Apparent activation energy of trap generation in a storage-node junction

PROBLEM

The storage node of a DRAM cell is an n-type region in a p-type body held at 0 V. It leaks through thermal generation at one trap level in the depletion region of its junction. The semiconductor, junction and capacitor form a model system.

Given conditions:
• operating temperature: 125 °C; comparison temperature: 115 °C
• distance of the trap level from midgap: x = |Et − Ei| = 0.25 eV, the same at both temperatures
• node voltage: V0 = 1.0 V after writing, V1 = 0.8 V at the end of the holding time

Assumed parameters of the model:
• band gap: Eg(T) = Eg0 − aT, with Eg0 = 1.2 eV and a = 0.3 meV/K
• effective density of states, equal for both bands: N = 2.5 × 10¹⁹ cm⁻³ at Tr = 300 K
• electron and hole lifetimes, equal and independent of temperature: τ = 1 ns
• depletion width, independent of temperature and node voltage: W = 50 nm
• square junction with side L = 100 nm
• storage capacitance: C = 10 fF

(a) Derive the apparent activation energy Ea of the leakage current and evaluate it at 125 °C.
(b) Find the leakage current and the holding time at 125 °C.
(c) Find the holding time at 115 °C and the activation energy that the two currents give together.

Premises and conventions. The bands are parabolic with temperature-independent effective masses, and Boltzmann statistics apply. The trap has two charge states of equal degeneracy. Free carriers in the depletion region are neglected, so emitted carriers are not recaptured. Emission coefficients keep their equilibrium values, without enhancement by the field. Trap generation is the sole leakage path. The symbol k is the Boltzmann constant, q > 0 is the elementary charge, and ln is the natural logarithm. The apparent activation energy is the local slope

Ea = −d ln I / d(1/kT) = kT² d ln I / dT.

SOLUTION

Step 1. Intrinsic density

For a parabolic band, the density of states is proportional to √E, with E measured from the band edge. The Boltzmann-weighted integral is

∫₀^∞ √E exp(−E/kT) dE = (√π/2)(kT)^(3/2).

With fixed effective masses, N is therefore proportional to T^(3/2). The carrier densities at Fermi level EF are

n = N exp[−(Ec − EF)/kT],
p = N exp[−(EF − Ev)/kT].

Setting n = p places the intrinsic level Ei at midgap and gives

ni = N exp(−Eg/2kT), with N(T) = N(Tr)(T/Tr)^(3/2).

Step 2. Emission from the trap

Let Nt be the trap density, f the electron occupancy of the trap, and c the capture coefficient common to both carriers. Then τ = 1/(cNt).

In equilibrium, electron capture balances electron emission:

c n (1 − f) = en f.

Here (1 − f)/f = exp[(Et − EF)/kT] and n = ni exp[(EF − Ei)/kT]. The Fermi level cancels, leaving

en = c ni exp[(Et − Ei)/kT].

The same balance for holes, c p f = ep(1 − f), gives

ep = c ni exp[−(Et − Ei)/kT].

Step 3. Generation in the depletion region

Without free carriers, the occupancy is steady when electron and hole emission are equal:

en f = ep(1 − f), so f = ep/(en + ep).

Each pair of emissions produces one electron and one hole. The generation rate per volume is

G = Nt en f = Nt en ep/(en + ep) = ni / [2τ cosh(x/kT)].

Since cosh is even, a trap above midgap and one at the same distance below it give the same rate. The field sends the electron to the node and the hole to the body, so one elementary charge crosses the junction per generated pair:

I = qL²W ni / [2τ cosh(x/kT)].

Step 4. Activation energy, part (a)

Collecting the temperature-dependent terms gives

ln I = constant + (3/2) ln T − Eg0/(2kT) + a/(2k) − ln cosh(x/kT).

The term a/(2k) does not depend on temperature. The linear narrowing of the gap therefore multiplies the current by the fixed factor exp(a/2k) = 5.70 and leaves the slope unchanged. Differentiation at fixed x gives

d ln I/dT = 3/(2T) + Eg0/(2kT²) + [x/(kT²)] tanh(x/kT).

Multiplication by kT² yields

Ea = Eg0/2 + 3kT/2 + x tanh(x/kT).

At 125 °C, T = 398.15 K and kT = 0.03431 eV. Hence x/kT = 7.29, and the three terms are

Eg0/2 = 0.6000 eV
3kT/2 = 0.0515 eV
x tanh(x/kT) = 0.2500 eV

Their sum is

Ea = 0.9015 eV.

The gap at this temperature is Eg = 1.0806 eV. Half of it plus x is 0.7903 eV, which is lower than Ea by 0.1112 eV. Subtracting the two expressions shows the origin of the difference:

Ea − (Eg/2 + x) = aT/2 + 3kT/2 − x[1 − tanh(x/kT)].

The first term is 0.0597 eV and the second is 0.0515 eV. The last bracketed contribution, x[1 − tanh(x/kT)], is below one microelectronvolt.

The apparent activation energy Ea rises with temperature, while Eg/2 + x falls, so the gap between the two curves widens. Both are plotted for x = 0.25 eV, Eg0 = 1.2 eV and a = 0.3 meV/K, and the horizontal line between them marks Eg0/2 + x.

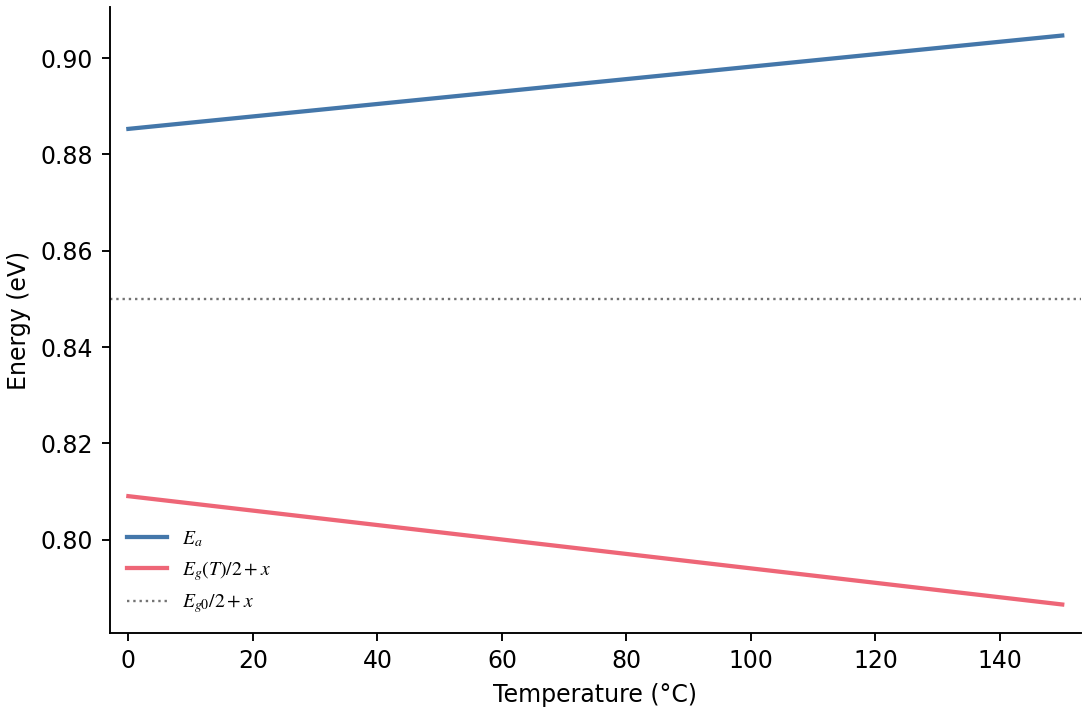

Step 5. Current and holding time, part (b)

The effective density of states at 125 °C is N = 3.82 × 10¹⁹ cm⁻³. The intrinsic density and generation rate follow:

ni = N exp(−Eg/2kT) = 5.54 × 10¹² cm⁻³
G = ni/[2τ cosh(x/kT)] = 3.79 × 10¹⁸ cm⁻³ s⁻¹

The depleted volume is L²W = 5.00 × 10⁻¹⁶ cm³, so the current is

I = qL²WG = 0.304 fA.

This current lowers the node voltage according to C dV/dt = −I. With W fixed, I is constant during the discharge, and integration from V0 to V1 gives

t = C(V0 − V1)/I.

The charge lost is C(V0 − V1) = 2 fC. Dividing it by the current gives

t = 6.58 s at 125 °C.

Step 6. Comparison temperature, part (c)

At 115 °C, T = 388.15 K. The same formulas give

ni = 3.40 × 10¹² cm⁻³
I = 0.154 fA
t = 12.9 s

Cooling from 125 °C to 115 °C thus lengthens the holding time by a factor of 1.97.

With index 1 for the lower temperature and index 2 for the higher one, the two currents define the energy

E12 = k ln(I2/I1) / (1/T1 − 1/T2) = 0.9008 eV.

Integrating the definition of Ea shows that E12 is the average of Ea over 1/kT between the two temperatures. It lies between the local values 0.9002 eV at 115 °C and 0.9015 eV at 125 °C.

RESULTS FOR THE MODEL CELL

(a) Ea = Eg0/2 + 3kT/2 + x tanh(x/kT) = 0.9015 eV at 125 °C.
(b) I = 0.304 fA and t = 6.58 s at 125 °C.
(c) t = 12.9 s at 115 °C, and E12 = 0.9008 eV.